THE PARAXIAL STEP BEHIND THE BRIGHTEST GAP OF AN ISOLATED SLIT

1. Premises and conventions

– Long slit of width w in a thin opaque mask; gap g between mask and observation plane; refractive index 1 in the gap; no reflection from the plane.
– Scalar monochromatic field, time factor exp(−iωt), k = 2π/λ.
– Unit plane wave at normal incidence. The field in the opening equals the incident field; behind the opaque parts it is zero.
– Intensity I = |U|² on the centre line, so the clear field has I = 1.

The assumption examined here is the paraxial one: rays from the slit edges to the centre line are treated as nearly parallel to the axis. All other premises stay in force.

2. Where the assumption enters

For a field uniform along the slit, the first Rayleigh–Sommerfeld formula gives, without any small-angle step,

U = (ik/2) ∫ (g/r) H₁(kr) dx, x from −w/2 to w/2, r = √(g² + x²). (1)

H₁ is the outgoing Hankel function J₁ + iY₁. Scale the variables:

t = x √(2/(λg)), u = w/√(2λg), ε = λ/g.

Then r = g √(1 + εt²/2). The paraxial step is the limit ε → 0 at fixed u. It does three things to (1):

– phase: k(r − g) → πt²/2;
– amplitude: (g/r)^(3/2) → 1, from the obliquity g/r and the 1/√r decay of H₁;
– H₁ → its leading large-argument form.

What remains is

U₀ = √2 exp(ikg − iπ/4) F(u), F = C + iS = ∫₀ᵘ exp(iπt²/2) dt,
I₀(u) = 2[C(u)² + S(u)²]. (2)

3. The paraxial peak

Put θ = πu²/2 and define

P = C cos θ + S sin θ, Q = C sin θ − S cos θ.

Then F* exp(iθ) = P + iQ, and

dI₀/du = 4P, dP/du = 1 − πuQ, dQ/du = πuP. (3)

Locating the zero of P:
– For 0 < u ≤ 1 all terms of P are non-negative and they do not vanish together, so P > 0.
– For 1 ≤ u ≤ √2, C falls, S rises, and Q = C sin θ + S|cos θ| ≥ min[C(√2), S(1)] > 1/π. So dP/du < 0.
– P(√2) = −C(√2) < 0. Hence P has one zero u₀ on this interval, and I₀ rises all the way up to it.

No later u is brighter. Let E(u) = F + i exp(iθ)/(πu). Differentiation gives |dE/du| = 1/(πu²), so for u > u₀

|E(u) − E(u₀)| ≤ 1/(πu₀) − 1/(πu).

At u₀, P = 0 gives |F(u₀)| = Q₀ and |E(u₀)| = Q₀ − 1/(πu₀), where Q₀ = Q(u₀). Therefore

|F(u)| ≤ |E(u₀)| + |E(u) − E(u₀)| + 1/(πu) ≤ Q₀.

Values:
– u₀ = 1.209
– I₀(u₀) = 2Q₀² = 1.801
– g₀ = w²/(2λu₀²) = 0.3419 w²/λ

4. First correction to the field

Keep one more order in ε in each of the three places:

– phase: k(r − g) = πt²/2 − πεt⁴/16 + …
– amplitude: (g/r)^(3/2) = 1 − 3εt²/8 + …
– Hankel function: extra factor 1 + 3i/(8kr) + … = 1 + 3iε/(16π) + …

The integrand exp(iπt²/2) of F thus gains the factor 1 + εb(t), with

b(t) = 3i/(16π) − 3t²/8 − iπt⁴/16.

This correction integrates in closed form:

b(t) exp(iπt²/2) = d/dt { [−t³/16 + 3it/(16π)] exp(iπt²/2) }.

The bracket vanishes at t = 0, so F is replaced by F + εB, where

B = [−u³/16 + 3iu/(16π)] exp(iθ). (4)

The whole first correction is an edge term.

5. First correction to the intensity

To first order I = I₀ + 4ε Re(F*B). From (4),

Re(F*B) = −u³P/16 − 3uQ/(16π).

At fixed w and λ, ε itself depends on u: ε = 2ηu², with η = (λ/w)². Hence

I = I₀ − η [u⁵P/2 + 3u³Q/(2π)]. (5)

Height of the peak. At u₀ the P term drops out. A shift of the peak position changes its height in second order, because I₀ is stationary there. So

δI = −(3u₀³Q₀/(2π)) (λ/w)² = −0.802 (λ/w)². (6)

The peak is lowered, since Q₀ > 0.

Position of the peak. Set the derivative of (5) to zero at u₀ + δu. By (3), with P = 0 at u₀:

– I₀″ = 4(1 − πu₀Q₀)
– derivative of the bracket in (5) = u₀⁵(1 − πu₀Q₀)/2 + 9u₀²Q₀/(2π)

Dividing η times the second by the first,

δu = η [u₀⁵/8 − 9u₀²Q₀/(8π(πu₀Q₀ − 1))]. (7)

Since g = w²/(2λu²), δg = −2g₀δu/u₀. Inserting g₀ and η cancels w:

δg = −λ [u₀²/8 − 9Q₀/(8πu₀(πu₀Q₀ − 1))] = −0.0750 λ. (8)

To first order the brightest gap moves towards the mask by a fixed fraction of the wavelength, whatever the slit width. The relative shift δg/g₀ scales as (λ/w)².

6. Size for a 3 µm slit at 365 nm

– expansion parameter at the peak: λ/g₀ = 0.0433
– (λ/w)² = 0.0148

Quantity | paraxial | first correction
Brightest gap | 8.429 µm | −27.4 nm
Peak intensity, clear field = 1 | 1.801 | −0.0119

In relative terms the gap shrinks by 0.32% and the peak drops by 0.66%.

Check against (1), integrated numerically without expansion:
– At g₀ the intensity differs from the paraxial value by −0.0118, against −0.0119 from (6).
– The intensity at g₀ + δg is higher than at both g₀ and g₀ + 2δg. A maximum of the unexpanded integral therefore lies between those two gaps, which confirms the sign of the shift.

The gap g is varied around the peak at fixed w = 3 µm and λ = 365 nm, with the intensity drawn from the paraxial formula (2) and from the corrected formula (5). The correction lowers the whole peak and moves its maximum slightly towards the mask. The three values of the unexpanded integral (1) lie close to the corrected curve.

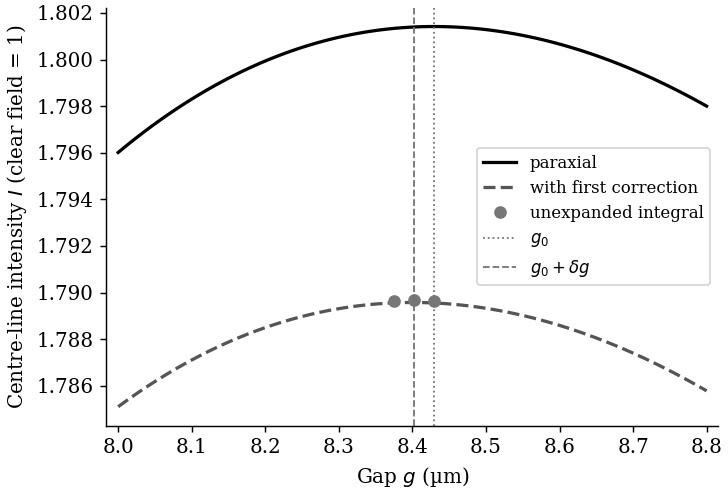

Scaling to other widths: by (6), at this wavelength the drop reaches 1% of the paraxial peak at w = 2.43 µm, to first order in (λ/w)².

7. Which part of the edge term lowers the peak

The quartic phase error and the amplitude loss feed the edge term (4) through two parts. The u³ part is parallel to dF/du = exp(iθ). At the peak F is perpendicular to that direction, so this part changes the phase of U but not its magnitude in first order. What lowers the peak is the second part, 3iu/(16π), which points along −F. At u₀ its magnitude is 0.65 times that of the u³ part.